# Ionic gap of a rocksalt oxide from Madelung site potentials

The model treats an oxide as a lattice of point ions at fixed positions. The electron shells of the ions do not respond to a moved charge, and the widths of the bands are left out. The ionic gap is then the energy needed to take an electron from an oxygen ion O²⁻ and put it on a metal ion. The problems below build this energy from ion energies and lattice potentials and apply it to NiO.

**Conventions.**

- $e>0$ is the elementary charge, so an electron at potential $V$ has the energy $-eV$.
- $V_\mathrm{O}$ and $V_\mathrm{M}$ are the potentials at an oxygen and a metal site due to all other ions, before the transfer.
- $A_2$ is the second electron affinity of oxygen: the energy of O⁻ plus an electron at rest far away, minus the energy of O²⁻. It is negative, so a separate O²⁻ ion releases energy when it gives up the electron.
- $I_z$ is the energy needed to ionise M$^{(z-1)+}$ to M$^{z+}$.
- $d$ is the distance between neighbouring oxygen and metal sites.

## Problem 1: The energy balance of one transfer

An electron moves from an O²⁻ ion to an M$^{z+}$ ion at distance $R$. Find the energy cost $E(R)$ in terms of $A_2$, $I_z$, $V_\mathrm{O}$ and $V_\mathrm{M}$.

### Solution

Split the cost into a part inside the ions and a part between them.

**Inside the ions.** Taking the electron from O²⁻ costs $A_2$. Adding it to M$^{z+}$ releases $I_z$. Together these steps contribute

$$A_2-I_z .$$

**Between the ions.** The electrostatic energy of the lattice is

$$U=\frac12\sum_{a\ne b}\frac{q_a q_b}{4\pi\varepsilon_0 r_{ab}} .$$

The transfer changes two charges: $\delta q_\mathrm{O}=+e$ and $\delta q_\mathrm{M}=-e$. Insert the new charges and sort the terms by order in $\delta q$. The first-order terms are each charge change times the old potential at its site. The second-order term is the interaction of the two changes with each other:

$$\Delta U=\delta q_\mathrm{O}V_\mathrm{O}+\delta q_\mathrm{M}V_\mathrm{M}+\frac{\delta q_\mathrm{O}\,\delta q_\mathrm{M}}{4\pi\varepsilon_0R}
=e(V_\mathrm{O}-V_\mathrm{M})-\frac{e^2}{4\pi\varepsilon_0R}.$$

The last term is the attraction between the added electron and the hole it leaves behind. The old potentials do not contain it, because they belong to the lattice before the transfer.

The sum of both parts is

$$E(R)=e(V_\mathrm{O}-V_\mathrm{M})+A_2-I_z-\frac{e^2}{4\pi\varepsilon_0R}.$$

For a neighbouring metal ion, $R=d$.

## Problem 2: Site potentials in the rocksalt lattice

In a rocksalt oxide MO the ions carry the charges $\pm2e$, so $z=2$. Express $V_\mathrm{O}-V_\mathrm{M}$ by one pure number that depends on the lattice type.

### Solution

Put an oxygen ion at the origin. The other ions sit at $d\,(i,j,k)$ with integer $i,j,k$. Sites with even $i+j+k$ hold oxygen, and sites with odd $i+j+k$ hold metal. The charge at a site is therefore

$$q_{ijk}=-2e\,(-1)^{i+j+k}.$$

Write $n=\sqrt{i^2+j^2+k^2}$ and let a prime on the sum mean that the origin is left out. Define the Madelung constant, referred to the neighbour distance $d$, as

$$\alpha=-\sum_{ijk}{}^{'}\frac{(-1)^{i+j+k}}{n}.$$

The potential at the oxygen site is then

$$V_\mathrm{O}=\frac{1}{4\pi\varepsilon_0 d}\sum_{ijk}{}^{'}\frac{q_{ijk}}{n}=\frac{2\alpha e}{4\pi\varepsilon_0d}.$$

With a metal ion at the origin, every surrounding charge has the opposite sign and the distances stay the same. Hence $V_\mathrm{M}=-V_\mathrm{O}$, and

$$V_\mathrm{O}-V_\mathrm{M}=\frac{4\alpha e}{4\pi\varepsilon_0d}.$$

The factor 4 has two sources: the ions carry two elementary charges, and the potentials at the two sites are equal and opposite.

**Summation rule.** The first three shells contribute $6$, $-12/\sqrt2$ and $8/\sqrt3$ to $\alpha$. The running total goes from 6 to −2.49 and then to 2.13. The sum therefore needs a rule. Here each term is multiplied by $e^{-s^2n^2}$, the sum is carried out, and then $s$ goes to zero. This rule describes a crystal without a macroscopic field.

## Problem 3: The value of the Madelung constant

Turn the damped sum into an integral that converges quickly, and evaluate $\alpha$.

### Solution

**Step 1: replace the inverse distance.** For $n>0$ the Gaussian integral gives

$$\frac{1}{n}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-n^2u^2}\,du .$$

Multiplication by the damping factor changes $u^2$ in the exponent to $u^2+s^2$.

**Step 2: factorise the sum.** Since $n^2=i^2+j^2+k^2$, the exponential is a product of three factors, one for each direction. Define

$$\theta(v)=\sum_{m=-\infty}^{\infty}(-1)^m e^{-m^2v^2}.$$

The sum over all sites is $\theta^3$. The origin contributes 1 and has to be removed. For $s>0$ the sum converges absolutely, so sum and integral may be exchanged:

$$\alpha(s)=\frac{2}{\sqrt\pi}\int_0^\infty\left[1-\theta^3\!\left(\sqrt{u^2+s^2}\right)\right]du .$$

**Step 3: remove the damping.** The series for $\theta$ alternates with falling terms, which gives $1-\theta(v)\le2e^{-v^2}$ and $\theta(v)<1$. Poisson summation gives a second form,

$$\theta(v)=\frac{2\sqrt\pi}{v}\sum_{m=0}^{\infty}e^{-\pi^2(m+1/2)^2/v^2},$$

which shows that $\theta(v)>0$. The bracket in the integral therefore lies between 0 and $3(1-\theta)\le6e^{-u^2}$ for every $s$. This bound has a finite integral, so the limit may be taken under the integral sign:

$$\alpha=\frac{2}{\sqrt\pi}\int_0^\infty\left[1-\theta^3(u)\right]du .$$

**Step 4: evaluate.** Split the integral at $u=\sqrt\pi$. Use the Poisson form below this point and the original series above it. With the prefactor included, the lower part gives 1.6777 and the upper part gives 0.069865. Their sum is

$\alpha=$ 1.7476.

## Problem 4: The gap formula and its level picture

Combine the results for a rocksalt oxide. Then show how the crystal potential places the empty metal level above the filled oxygen level, and find how the gap responds to strain.

### Solution

Introduce the energy of two elementary charges at the neighbour distance,

$$K=\frac{e^2}{4\pi\varepsilon_0d}.$$

Problems 1 and 2 give, for a neighbouring metal ion,

$$E(d)=(4\alpha-1)K+A_2-I_2 .$$

For a metal ion far away the attraction vanishes, and the cost rises to

$$E_\infty=4\alpha K+A_2-I_2 .$$

**Level picture.** Measure electron energies from an electron at rest at zero potential. The filled oxygen level is minus the energy needed to remove an electron from O²⁻. The empty metal level is the energy change when M²⁺ receives an electron:

$$\epsilon_\mathrm{O}=-A_2-eV_\mathrm{O}=-A_2-2\alpha K,$$

$$\epsilon_\mathrm{M}=-I_2-eV_\mathrm{M}=-I_2+2\alpha K .$$

Their difference $\epsilon_\mathrm{M}-\epsilon_\mathrm{O}$ equals $E_\infty$. Without the lattice potential, the oxygen level lies at $-A_2>0$ and the metal level at $-I_2<0$, so the electron would go to the metal ion. The lattice lowers the oxygen level by $2\alpha K$ and raises the metal level by the same amount. The order is reversed when $4\alpha K>I_2-A_2$.

**Limit for neighbour transfer.** The cost $E(d)$ is positive as long as $d$ is smaller than

$$d^*=\frac{(4\alpha-1)e^2}{4\pi\varepsilon_0\,(I_2-A_2)} .$$

At a larger spacing, the transfer to a neighbour would release energy, and the assignment O²⁻ and M²⁺ would not be stable in this model.

**Strain.** Let all distances grow by the factor $1+\eta$, with $A_2$ and $I_2$ held fixed. Then $K$ becomes $K/(1+\eta)$, and

$$\Delta E=-(4\alpha-1)K\,\frac{\eta}{1+\eta}.$$

Uniform expansion lowers the cost of the transfer, and uniform compression raises it.

## Problem 5: Application to NiO

NiO has the rocksalt structure with the cubic lattice constant $a=$ 4.171 Å (compiled value, Liu 2019). Assume $A_2=-$8 eV for oxygen and $I_2=$ 18 eV for nickel. Find the cost of moving an electron from oxygen to a neighbouring nickel ion, the cost for more distant nickel ions, and the change under a uniform expansion of 1 %.

### Solution

**Step 1: distance and energy scale.** Along a cube edge, oxygen and nickel alternate, so

$d=a/2=$ 2.086 Å and $K=$ 6.90 eV.

**Step 2: site potentials.** Problem 2 gives $V_\mathrm{O}=$ 24.1 V and $V_\mathrm{M}=$ −24.1 V. Their difference contributes $4\alpha K$ to the transfer energy.

**Step 3: energy balance.** The table adds the terms. All results are rounded after the calculation.

| Contribution | Energy (eV) |
|---|---:|
| Site potentials, $e(V_\mathrm{O}-V_\mathrm{M})$ | 48.3 |
| Electron taken from O²⁻, $A_2$ | -8.0 |
| Electron added to Ni²⁺, $-I_2$ | -18.0 |
| Attraction of electron and hole, $-K$ | -6.9 |
| **Neighbour transfer, $E(d)$** | **15.4** |

The ionic gap for neighbour transfer is 15.4 eV. It rests on the assumed ion energies and is a result of the point-ion model, not a measured gap of NiO. A change of 1 eV in $A_2$ or $I_2$ moves it by 1 eV.

**Step 4: more distant nickel ions.** Seen from an oxygen ion, nickel sites have odd $i+j+k$. The three nearest groups are of the types (1,0,0), (1,1,1) and (2,1,0). The formula $E(R)=E_\infty-Kd/R$ gives:

| Nickel sites | Number | Distance | Transfer energy (eV) |
|---|---:|---:|---:|
| (1,0,0) | 6 | $d$ | 15.4 |
| (1,1,1) | 8 | $\sqrt3\,d$ | 18.3 |
| (2,1,0) | 24 | $\sqrt5\,d$ | 19.2 |
| Far away | – | $\infty$ | 22.3 |

The first row describes a bound electron–hole pair on neighbouring ions. The last row describes a separated electron and hole. The two differ by $K$.

**Step 5: levels.** The filled oxygen level lies at -16.1 eV and the empty nickel level at 6.1 eV. Without the lattice potential, the same levels would lie at 8.0 eV and -18.0 eV. The lattice potential has reversed their order.

**Step 6: stability and strain.** The limiting distance is $d^*=$ 3.32 Å. The actual $d$ is smaller, so the charges O²⁻ and Ni²⁺ are stable against a single neighbour transfer in this model. A uniform expansion of 1 % changes the transfer energy by −0.410 eV.

Both transfer energies fall as the lattice expands, and the cost for a neighbouring nickel ion reaches zero at $d^*$, where a separated electron and hole still cost energy. The curves show $E(d)$ and $E_\infty$ against the neighbour distance $d$, with $A_2=-$8 eV and $I_2=$ 18 eV held fixed. The vertical lines mark the actual distance in NiO, 2.09 Å, and the limit $d^*=$ 3.32 Å.

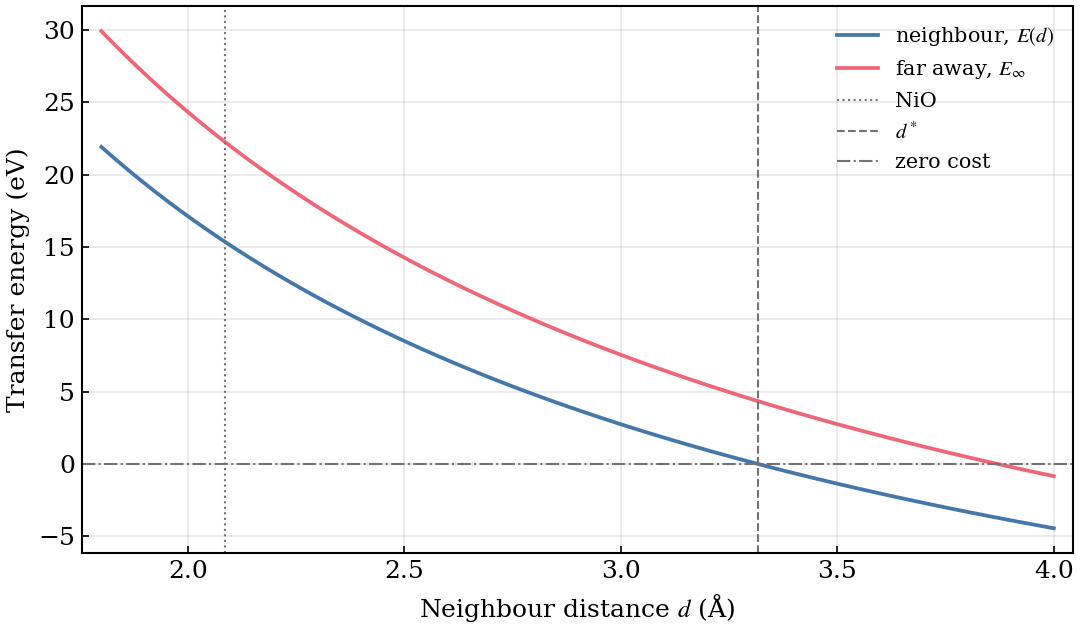

For NiO, the full result reads

$$E=\frac{(4\alpha-1)e^2}{4\pi\varepsilon_0d}+A_2(\mathrm{O})-I_2(\mathrm{Ni}),$$

with the value 15.4 eV for the stated lattice constant and the assumed ion energies.